# Kapitza effective potential: limits and scaling in a linear Paul trap

## 1. The effective potential

A particle of mass $M$ moves under

$$H=\frac{p^2}{2M}+V_0(\mathbf r)+V_1(\mathbf r)\cos\Omega t ,$$

with smooth $V_0$ and $V_1$. Expand in $1/\Omega$ at fixed $V_0$, $V_1$ and momentum. The substitution $\psi=\exp[-iV_1\sin(\Omega t)/\hbar\Omega]\,\phi$ removes the drive term and shifts the momentum:

$$H'=\frac{[\mathbf p-\nabla V_1\sin(\Omega t)/\Omega]^2}{2M}+V_0=\frac{p^2}{2M}+V_{\rm eff}+B\sin\Omega t+C\cos2\Omega t .$$

Here $B=-(\mathbf p\cdot\nabla V_1+\nabla V_1\cdot\mathbf p)/2M\Omega$, $C=-(\nabla V_1)^2/4M\Omega^2$, and

$$\boxed{V_{\rm eff}=V_0+\frac{(\nabla V_1)^2}{4M\Omega^2}}\tag{1}$$

Write $H'=\sum_mH_me^{im\Omega t}$. The van Vleck high-frequency expansion gives the Hamiltonian of the slow motion as $H_0+\sum_{m\ge1}[H_m,H_{-m}]/m\hbar\Omega+\dots$ The commutators vanish, since $H_{-1}=-H_1$ and $H_{-2}=H_2$. The next terms contain at least two oscillating harmonics and a further factor $\Omega^{-2}$. The slow motion therefore sees the Kapitza potential (1), with corrections starting at $\Omega^{-4}$.

Classically, at a frozen slow position, the drive produces the micromotion $\delta\mathbf r=\nabla V_1\cos(\Omega t)/M\Omega^2$. Its mean kinetic energy equals the second term of (1).

## 2. Dimensional analysis

Let $V_0=U_0f_0(\boldsymbol\xi)$ and $V_1=U_1f_1(\boldsymbol\xi)$, where $\boldsymbol\xi=\mathbf r/L$ and the shapes $f_0,f_1$ are of order one. The six quantities $M,\Omega,L,U_0,U_1,\hbar$ involve three dimensions and so form three groups. The slow speed $v$ of the state adds a fourth:

$$\epsilon_0=\frac{U_0}{M\Omega^2L^2},\qquad \epsilon_1=\frac{U_1}{M\Omega^2L^2},\qquad \eta=\frac{\hbar}{2M\Omega L^2},\qquad \nu=\frac{v}{\Omega L}.$$

With $\tau=\Omega t/2$ the Schrödinger equation becomes

$$i\eta\,\partial_\tau\psi=\left[-2\eta^2\nabla_\xi^2+\epsilon_0f_0+\epsilon_1f_1\cos2\tau\right]\psi .$$

- All four groups vanish as $\Omega\to\infty$. The premise of (1) is that all four are small.
- Reversing $U_1$ shifts time by half a period, so quasi-energies are even in $\epsilon_1$. A second-order shift is $U_1^2/M\Omega^2L^2$ times a function of $\epsilon_0,\eta,\nu$.
- The micromotion has relative size $\delta r/L\sim\epsilon_1$.
- The two terms of (1) compete at $\epsilon_1^2\sim|\epsilon_0|$. This crossover lies inside the range of validity.

## 3. Speed and Planck's constant

To isolate $\nu$ and $\eta$, take $V_0=0$ and $V_1=U_1\cos kx$, with $L=1/k$. Then $\eta=E_R/\hbar\Omega$, where $E_R=\hbar^2k^2/2M$. The drive couples a plane wave of momentum $Mv$ to four Floquet states, with momentum changed by $\pm\hbar k$ and energy by $\pm\hbar\Omega$. Each matrix element is $U_1/4$. Non-degenerate second-order perturbation theory ($U_1\to0$ at fixed denominators) gives

$$\delta E=\frac{U_1^2}{16}\sum_{s,s'=\pm1}\frac1{s\hbar\Omega-s'\hbar kv-E_R}=\frac{U_1^2k^2}{8M\Omega^2}\,F,$$

$$F=\frac12\left[\frac1{(1-\nu)^2-\eta^2}+\frac1{(1+\nu)^2-\eta^2}\right].\tag{2}$$

The prefactor of $F$ is the spatial mean of (1). Expanding (2) gives three regimes.

| Regime | Shift $\delta E$ |
|---|---|
| $\nu,\eta\ll1$ | $\dfrac{U_1^2k^2}{8M\Omega^2}\,(1+3\nu^2+\eta^2+\dots)$ |
| $\eta\gg1$, $\nu=0$ | $-\dfrac{U_1^2}{4E_R}\,(1+\eta^{-2}+\dots)$ |
| $\nu\gg1$, $\eta\to0$ | $\dfrac{U_1^2}{8Mv^2}\,(1+3\nu^{-2}+\dots)$ |

The first quantum correction is of order $\hbar^2$. In the last two rows the leading term is independent of $\Omega$. It is the adiabatic result: the shift in a static lattice of amplitude $U_1\cos\Omega t$, averaged over a cycle. The crossovers are the poles $|1\pm\nu|=\eta$, where the particle exchanges one drive quantum resonantly. For a particle at rest the shift changes sign at $\eta=1$.

## 4. The linear Paul trap

Model the trap as an ideal quadrupole for $\rho=\sqrt{x^2+y^2}\le r_0$. The ion has charge $e$. The radio-frequency (rf) voltage between the two electrode pairs has amplitude $V$, and a static field obeying Laplace's equation sets the axial frequency $\omega_z$:

$$V_1=-\frac{eV}{2r_0^2}(x^2-y^2),\qquad V_0=\frac12M\omega_z^2\left(z^2-\frac{\rho^2}{2}\right).$$

The $x$ motion obeys Mathieu's equation,

$$\frac{d^2u}{d\tau^2}+(a-2q\cos2\tau)\,u=0,\qquad a=-\frac{2\omega_z^2}{\Omega^2},\qquad q=\frac{2e}{M}\,\frac{V}{r_0^2\Omega^2}.\tag{3}$$

The $y$ motion has $-q$, which is a shift of time by half a period; take $q>0$. The parameters $a$ and $q$ play the roles of $\epsilon_0$ and $\epsilon_1$.

The rf term of (1) is $\tfrac12M\omega_K^2\rho^2$. Its frequency, and its height $D$ at $\rho=r_0$, are

$$\omega_K=\frac{q\Omega}{2\sqrt2},\qquad D=\frac{qeV}{8}.\tag{4}$$

The micromotion is $\delta x=-\tfrac12qx\cos\Omega t$. At $a=0$ a slow orbit of amplitude $L=r_0$ has peak slow speed $v=\omega_Kr_0$, so $\nu=q/2\sqrt2$: small $q$ implies small $\nu$.

For general $q$, insert the Floquet form $u=e^{i\beta\tau}\sum_nc_ne^{2in\tau}$ into (3):

$$d_nc_n+q(c_{n-1}+c_{n+1})=0,\qquad d_n=(\beta+2n)^2-a.\tag{5}$$

Eliminating the $c_n$ with $n\ne0$ gives

$$\beta^2-a=\frac{q^2}{d_1-\dfrac{q^2}{d_2-\dots}}+\frac{q^2}{d_{-1}-\dfrac{q^2}{d_{-2}-\dots}}.\tag{6}$$

The map over one drive period has eigenvalues $e^{\pm i\pi\beta}$ and trace $\Delta=2\cos\pi\beta$. Motion is bounded for $|\Delta|<2$. The first stability region is $0<\beta<1$, with radial secular frequency $\omega_r=\beta\Omega/2$.

The Heisenberg operator $x$ obeys the same linear equation as $u$, so $up-M\dot ux$ is conserved (the dot is $d/dt$). Its coefficients gain the factor $e^{2\pi i\omega_r/\Omega}$ per period, so it steps the quasi-energy by $\hbar\omega_r$, modulo $\hbar\Omega$. In the quadrupole, $\omega_r$ is thus independent of $\eta$.

## 5. Small q

Count $a$ and $\beta^2$ as $O(q^2)$. Then $d_{\pm1}=4\pm4\beta+\beta^2-a$ and $d_{\pm2}\simeq16$. Terms odd in $\beta$ cancel between the two fractions of (6), leaving

$$\beta^2-a=\frac{q^2}{2}\left[1+\beta^2-\frac{\beta^2-a}{4}+\frac{q^2}{64}\right]+O(q^6).$$

The lowest order, $\beta^2=a+q^2/2$, reproduces (1). Inserting it in the bracket gives

$$\beta^2=a+\frac{q^2}{2}+\frac{aq^2}{2}+\frac{25q^4}{128}+O(q^6).\tag{7}$$

At $a=0$,

$$\omega_r=\frac{q\Omega}{2\sqrt2}\left[1+\frac{25}{128}q^2+O(q^4)\right].\tag{8}$$

The correction term reaches 1% at $q=$ 0.226. The table lists $\beta$ at $a=0$.

| $q$ | Kapitza, $q/\sqrt2$ | From (8) | Root of (6) |
|---|---|---|---|
| 0.1 | 0.0707 | 0.0708 | 0.0708 |
| 0.3 | 0.2121 | 0.2159 | 0.2161 |
| 0.5 | 0.3536 | 0.3708 | 0.3737 |
| 0.7 | 0.4950 | 0.5423 | 0.5631 |
| 0.9 | 0.6364 | 0.7371 | 0.9159 |

## 6. The static parameter a

**Competition with the drive.** For $a<0$ define $\chi=2|a|/q^2$, which in the trap equals $\omega_z^2/2\omega_K^2$. To lowest order,

$$\omega_r=\omega_K\sqrt{1-\chi}.$$

For $\chi\ll1$ the relative correction is $-\chi/2$. Radial and axial frequencies cross at $\chi=1/3$, and radial confinement ends at $\chi=1$. Setting $\beta=0$ in (7) refines this lower stability edge:

$$a>-\frac{q^2}{2}+\frac{7q^4}{128}+O(q^6).\tag{9}$$

**The inverted pendulum has the same edge.** Take a rigid pendulum of length $l$ in gravity $g$, with its pivot at height $A\cos\Omega t$ and the angle $\theta$ measured from the upward vertical. In the pivot frame the potential is $Ml(g-A\Omega^2\cos\Omega t)\cos\theta$. With $x=l\theta$, (1) gives

$$V_{\rm eff}=Mgl\cos\theta+\tfrac14MA^2\Omega^2\sin^2\theta .$$

For $A\ll l$ and $\Omega^2\gg g/l$, the upright position is a minimum when $A^2\Omega^2>2gl$. The linearised motion obeys Mathieu's equation with $a=-4g/l\Omega^2$ and $|q|/2=A/l$. Hence (9) supplies the leading correction:

$$A^2\Omega^2\left(1-\frac{7A^2}{16\,l^2}+\dots\right)>2gl .$$

**Large a.** Let $q\to0$ at fixed $a>0$, with $\sqrt a$ not an integer. Then $d_{\pm1}\to4\pm4\sqrt a$, and (6) gives

$$\beta^2=a+\frac{q^2}{2(1-a)}+O(q^4).$$

For $a\ll1$ the drive stiffens the oscillator by $\tfrac12q^2(1+a+\dots)$. For $a\gg1$ it softens it by $(q^2/2a)(1+1/a+\dots)$. The leading softening is adiabatic: it also follows from taking $\beta$ as the cycle average of $\sqrt{a-2q\cos2\tau}$.

The crossover is the parametric resonance at $a=1$. Near it, keep $c_0$ and $c_{-1}$ in (5). Then $d_0d_{-1}=q^2$, or $4(1-\beta)^2\simeq(1-a)^2-q^2$, so the band $|a-1|<q$ is unstable.

## 7. The upper edge and large q

**Upper edge.** At $\beta=1$, (5) is symmetric under $n\to-1-n$. The solution with $c_{-1}=-c_0$ bounds the first region:

$$1-a-q=\frac{q^2}{9-a-\dfrac{q^2}{25-a-\dots}}.\tag{10}$$

At $a=0$ its root is $q_c=$ 0.9080. For the pendulum with $g/l\Omega^2\to0$, the first stable range therefore ends at $A/l=q_c/2=$ 0.454.

The trace $\Delta$ is analytic in $q$ and passes linearly through $-2$ at $q_c$. Since $\Delta+2\simeq\pi^2(1-\beta)^2$,

$$1-\beta\simeq K\sqrt{q_c-q}.$$

Solving (5) near the edge gives $K=$ 0.94. The secular frequency reaches $\Omega/2$ with infinite slope. Just beyond the edge $\beta$ is complex, and the amplitude grows at the rate $\tfrac12K\Omega\sqrt{q-q_c}$.

The drive parameter $q$ runs across the first stability region in the figure, which compares the root $\beta$ of (6) at $a=0$ with the Kapitza value $q/\sqrt2$ and the series (8). The three curves agree at small $q$, and the series follows the root further, but both approximations miss the square-root rise to $\beta=1$. At $q_c=$ 0.9080 the Kapitza value is only 0.64 and the series gives 0.75.

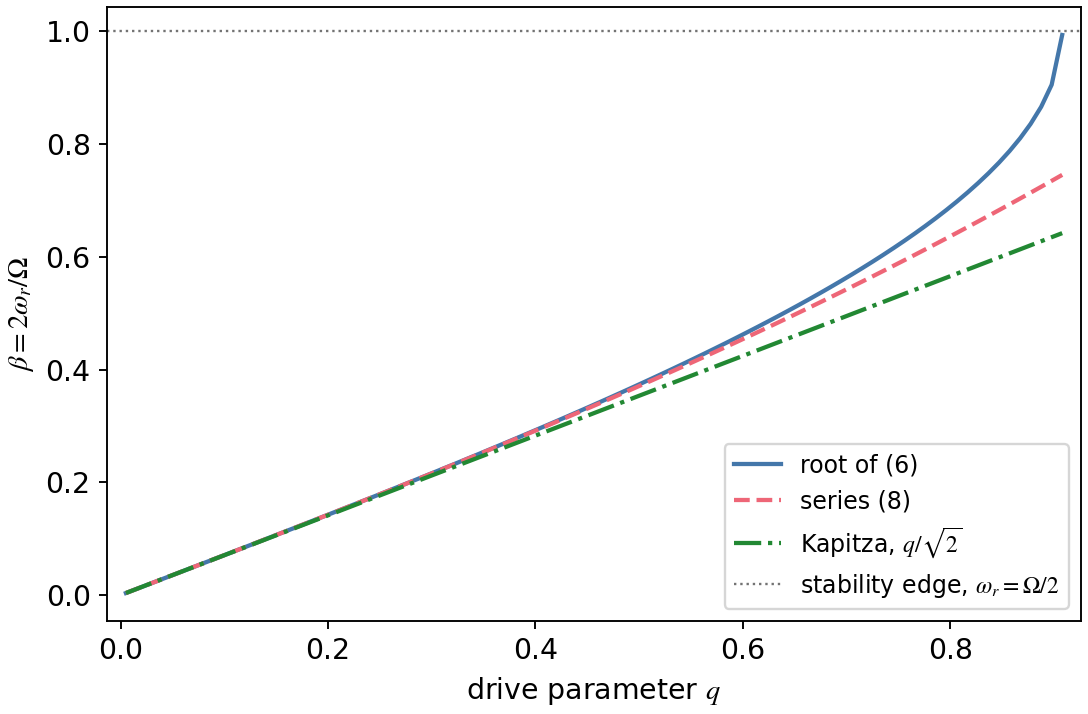

**Large q.** For $a=0$ and $q\gg1$, use the WKB approximation between the turning points $\cos2\tau=0$. In the defocusing half-period the solution grows by $e^S$. In the focusing half-period it gains the phase $S$, with the same integral:

$$S=\int_{-\pi/4}^{\pi/4}\sqrt{2q\cos2\tau}\,d\tau=\sigma\sqrt q,\qquad \sigma=\sqrt{\frac\pi2}\,\frac{\Gamma(3/4)}{\Gamma(5/4)}.$$

Numerically $\sigma=$ 1.694. The connection formulas turn a growing solution of amplitude $e^S$ into an oscillation of amplitude $2e^S$. Its projection on the next growing solution carries a factor $\cos S$, so

$$\Delta\simeq2e^S\cos S .$$

Stability survives in windows of width $2e^{-S_j}$ in $S$ around $S_j=(j+\tfrac12)\pi$, with $j$ an integer. Their centres and widths in $q$ are

$$q_j\simeq\frac{S_j^2}{\sigma^2},\qquad \delta q_j\simeq\frac{4\sqrt{q_j}}{\sigma}\,e^{-S_j}.$$

For $j=1$ these give 7.73 and 0.059. The recurrence (5) puts the edges of that window at 7.514 and 7.580. Away from the windows the growth rate is $S\Omega/2\pi$ to leading order in $S$. Since $q\propto\Omega^{-2}$, this rate is independent of $\Omega$.

## 8. Scaling and numbers for Ca⁺

At $a=0$ and small $q$, the ground state of (1) has the width $x_0=\sqrt{\hbar/2M\omega_K}$. Equations (3) and (4) give the following exponents, with the static curvature $M\omega_z^2$ held fixed.

| Quantity | $V$ | $M$ | $r_0$ | $\Omega$ |
|---|---|---|---|---|
| $q$ | 1 | −1 | −2 | −2 |
| $\omega_K$ | 1 | −1 | −2 | −1 |
| $D$ | 2 | −1 | −2 | −2 |
| $\chi$ | −2 | 1 | 4 | 2 |
| $x_0$ | −1/2 | 0 | 1 | 1/2 |

The width $x_0$ is independent of the mass. Eliminating $\Omega$ gives $\omega_K=\sqrt{qeV/M}/2r_0$. Shrinking the trap at fixed $q$ and $V$ thus raises $\omega_K$ as $1/r_0$ and leaves $D$ unchanged.

Take Ca⁺ with $M=$ 40 amu in a model trap with the assumed parameters $r_0=$ 0.5 mm, $V=$ 250 V, $\Omega/2\pi=$ 20 MHz and $\omega_z/2\pi=$ 1 MHz. The results below belong to this model. It has $q=$ 0.306, $a=$ −0.00500, $\chi=$ 0.107 and $D=$ 9.55 eV. The micromotion amplitude is 15% of the slow displacement.

| Level of description | $\omega_r/2\pi$ (MHz) |
|---|---|
| Rf term alone, (4) | 2.160 |
| Full $V_{\rm eff}$, (1) | 2.041 |
| Series (7) | 2.077 |
| Root of (6) | 2.079 |

The static correction, $\chi/2=$ 5.4%, lowers the frequency. It outweighs the finite-$q$ correction of (8), which raises it by 1.8%.

**Operating window.** At fixed voltages and geometry, $a$ and $q$ both scale as $1/M\Omega^2$. Changing $M$ or $\Omega$ moves the working point along the line $(\lambda a,\lambda q)$. Equation (9) gives $\lambda_{\min}\simeq\chi(1+7\chi^2q^2/64)=$ 0.107, and (10) gives $\lambda_{\max}=$ 3.01. The first stability region therefore covers:

- drive frequencies $\Omega/2\pi$ from 11.5 to 61.1 MHz for Ca⁺;
- masses from 13.3 to 373 amu for singly charged ions at the original drive frequency.

A slow drive or a light ion meets the parametric instability. A fast drive or a heavy ion meets the static defocusing.

**Quantum scales.** With $L=r_0$, $\eta=$ 2.53 × 10⁻¹¹. The crossover $\eta=1$ of (2) would require a drive varying over $L=\sqrt{\hbar/2M\Omega}=$ 2.51 nm. The rf term alone gives the ground-state width $x_0=$ 7.65 nm. The height $D$ spans $D/\hbar\omega_K=q/(8\sqrt2\,\eta)=$ 1.07 × 10⁹ level spacings.

**Temperature.** Let one radial secular oscillator be thermally populated at temperature $T$, and define $T_*=\hbar\omega_r/k_B$. Its mean energy is $\tfrac12\hbar\omega_r\coth(\hbar\omega_r/2k_BT)$. For $T\ll T_*$ this is $\tfrac12\hbar\omega_r(1+2e^{-T_*/T}+\dots)$. For $T\gg T_*$ it is $k_BT(1+T_*^2/12T^2+\dots)$. With $\omega_r$ from (6), the crossover between zero-point and classical motion lies at $T_*=$ 0.10 mK.